# Price yield from Bose–Einstein counting and its Seeds equivalent

For $n$ killer defects on $N$ dies, Bose–Einstein counting gives the probability that a given die is defect-free as

$$Y_N=\frac{N-1}{N+n-1},$$

which tends to $1/(1+AD)$ for many dies at fixed mean defect density $D$ and die area $A$. Poisson defects with an exponentially distributed density give the same limiting law. If the densities of different dies are independent, they also give $Y_N$ itself once the total $n$ is known.

## Premises and conventions

- The wafer has $N\ge 2$ dies, each of area $A$. All $n$ defects considered lie on dies.
- A die works if and only if it carries no killer defect. Yield therefore means the probability of a defect count of zero.
- An occupancy pattern is a list $(k_1,\dots,k_N)$ of non-negative integers with $k_1+\dots+k_N=n$. It records how many defects each die has, not which ones.
- **Price premise:** for given $N$ and $n$, all occupancy patterns are equally likely.
- **Seeds premise:** a die with local defect density $x$ has a Poisson count of mean $Ax$, and $x$ has the exponential probability density $e^{-x/D}/D$ for $x\ge 0$, with mean $D>0$.

In the Price description $D=n/(NA)$. In both descriptions $\lambda=AD$ is the mean number of defects per die.

## Step 1: count the patterns

Write a pattern as a row of $n$ stars and $N-1$ bars. The stars before the first bar give $k_1$, those between the first and second bars give $k_2$, and so on; the stars after the last bar give $k_N$. Each pattern gives one row and each row gives one pattern. A row is fixed by choosing which $n$ of its $N+n-1$ positions hold stars, so the number of patterns is

$$W(N,n)=\binom{N+n-1}{n}.$$

## Step 2: require one die to be empty

If die 1 is empty, the other $N-1$ dies hold all $n$ defects. There are $W(N-1,n)$ such patterns. Since all patterns have equal probability,

$$
\begin{aligned}
Y_N&=\frac{W(N-1,n)}{W(N,n)}
=\frac{(N+n-2)!}{n!\,(N-2)!}\cdot\frac{n!\,(N-1)!}{(N+n-1)!}\\
&=\frac{N-1}{N+n-1}.
\end{aligned}
$$

The premise treats all dies alike, so the result holds for any given die.

A case small enough to list is $N=2$, $n=2$. The patterns are $(2,0)$, $(1,1)$ and $(0,2)$. Die 1 is empty in one of the three, in agreement with $Y_2=1/3$.

## Step 3: take the limit of many dies

Let $N\to\infty$ with $n/N=\lambda$ fixed, taking a rational $\lambda$ and values of $N$ for which $\lambda N$ is an integer. Dividing numerator and denominator by $N$ gives

$$Y_N=\frac{1-1/N}{1+\lambda-1/N}\;\longrightarrow\;Y=\frac{1}{1+\lambda}=\frac{1}{1+AD}.$$

The difference at finite $N$ follows from a common denominator:

$$
\begin{aligned}
Y-Y_N&=\frac{N}{N+n}-\frac{N-1}{N+n-1}\\
&=\frac{N(N+n-1)-(N-1)(N+n)}{(N+n)(N+n-1)}\\
&=\frac{n}{(N+n)(N+n-1)}.
\end{aligned}
$$

For $n\ge1$ the limiting law thus lies above the finite-wafer result.

## Step 4: derive the law from the Seeds premise

At local density $x$, the Poisson probability of no defect is $e^{-Ax}$. Averaging over the exponential density gives

$$
Y=\int_0^\infty e^{-Ax}\,\frac{e^{-x/D}}{D}\,dx
=\frac{1}{D}\,\frac{1}{A+1/D}
=\frac{1}{1+AD}.
$$

This is the limit found in Step 3. The same average gives the probability of any count $k$. With $s=A+1/D=(1+\lambda)/D$ and $\int_0^\infty x^k e^{-sx}\,dx=k!/s^{k+1}$,

$$
P(k)=\int_0^\infty \frac{(Ax)^k e^{-Ax}}{k!}\,\frac{e^{-x/D}}{D}\,dx
=\frac{A^k}{D\,s^{k+1}}
=\frac{\lambda^k}{(1+\lambda)^{k+1}}.
$$

The count on a die is therefore geometrically distributed.

## Step 5: recover equally likely patterns

Now add the premise that the local densities of different dies are independent, and that the Poisson counts are independent once these densities are given. The die counts are then independent, and a pattern with total $n$ has probability

$$\prod_{i=1}^{N}\frac{\lambda^{k_i}}{(1+\lambda)^{k_i+1}}=\frac{\lambda^n}{(1+\lambda)^{N+n}}.$$

The individual $k_i$ enter through their sum alone, so all patterns with the same total have the same probability. Adding the $W(N,n)$ patterns gives the probability of the total:

$$P(n\text{ in all})=W(N,n)\,\frac{\lambda^n}{(1+\lambda)^{N+n}}.$$

Dividing the pattern probability by this leaves $1/W(N,n)$, which is the Price premise. Hence, for a known total $n$, the Seeds model with independent die densities gives $Y_N$ at finite $N$ as well. The parameter $\lambda$ has cancelled, so this holds for any positive mean density.

## Step 6: see what a shared density changes

Suppose instead that all dies on a wafer share one random density $x$, with independent Poisson counts once $x$ is given. The average in Step 4 concerns a single die and still gives $1/(1+AD)$ when the total is not known. The result for a known total changes.

Put $m=Ax$. The total count is Poisson with mean $Nm$, so the probability of a pattern, given its total, is

$$
\frac{e^{-Nm}m^n/\prod_i k_i!}{e^{-Nm}(Nm)^n/n!}
=\frac{n!}{N^n\prod_i k_i!}.
$$

This does not depend on $x$, so averaging over $x$ leaves it unchanged. It is the multinomial law for $n$ defects that each land independently on any die with probability $1/N$. All $n$ must miss the given die, so

$$Y_{\text{ind}}=\left(1-\frac1N\right)^n.$$

Bernoulli's inequality orders the two results. For $n\ge1$,

$$\frac{1}{Y_{\text{ind}}}=\left(1+\frac{1}{N-1}\right)^n\ge 1+\frac{n}{N-1}=\frac{1}{Y_N},$$

and therefore $Y_N\ge Y_{\text{ind}}$, with strict inequality for $n\ge2$.

## Numerical illustration: a DRAM wafer

Take a wafer with 500 DRAM dies and 250 killer defects. The mean count per die is $\lambda=n/N$, here 0.500. The expected number of good dies is $N$ times the yield, because expectations add over dies.

| Premise | Yield | Expected good dies |
|---|---:|---:|
| Equally likely patterns, $Y_N$ | 0.6662 | 333.1 |
| Many-die limit, $1/(1+\lambda)$ | 0.6667 | 333.3 |
| Independent landing, $Y_{\text{ind}}$ | 0.6062 | 303.1 |

The limit exceeds the finite-wafer yield by 4.45 × 10⁻⁴, as given by the difference formula of Step 3. For the same number of defects, equally likely patterns give 30.0 more good dies on average than independent landing.

Step 6 orders the two yields for a known total, and the plot shows both against $\lambda=n/N$ for a fixed number of dies, $N=$ 500, with the DRAM wafer marked. The curves start together at $\lambda=0$, but independent landing falls off much faster: at $\lambda=4$ it leaves a yield of 0.0182, against 0.200 for equally likely patterns.

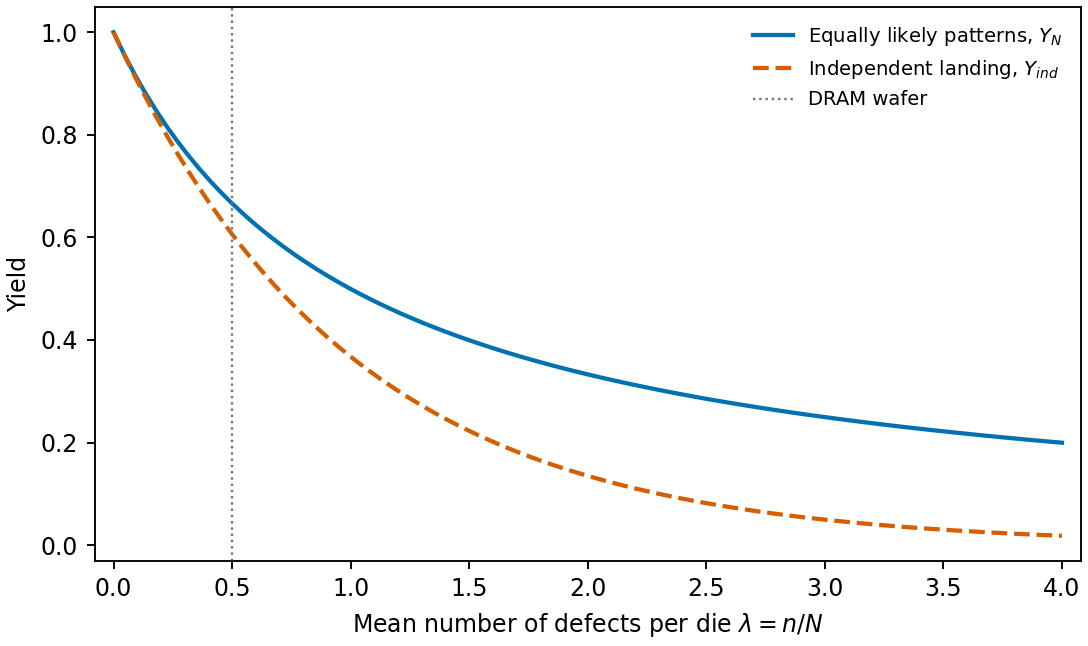

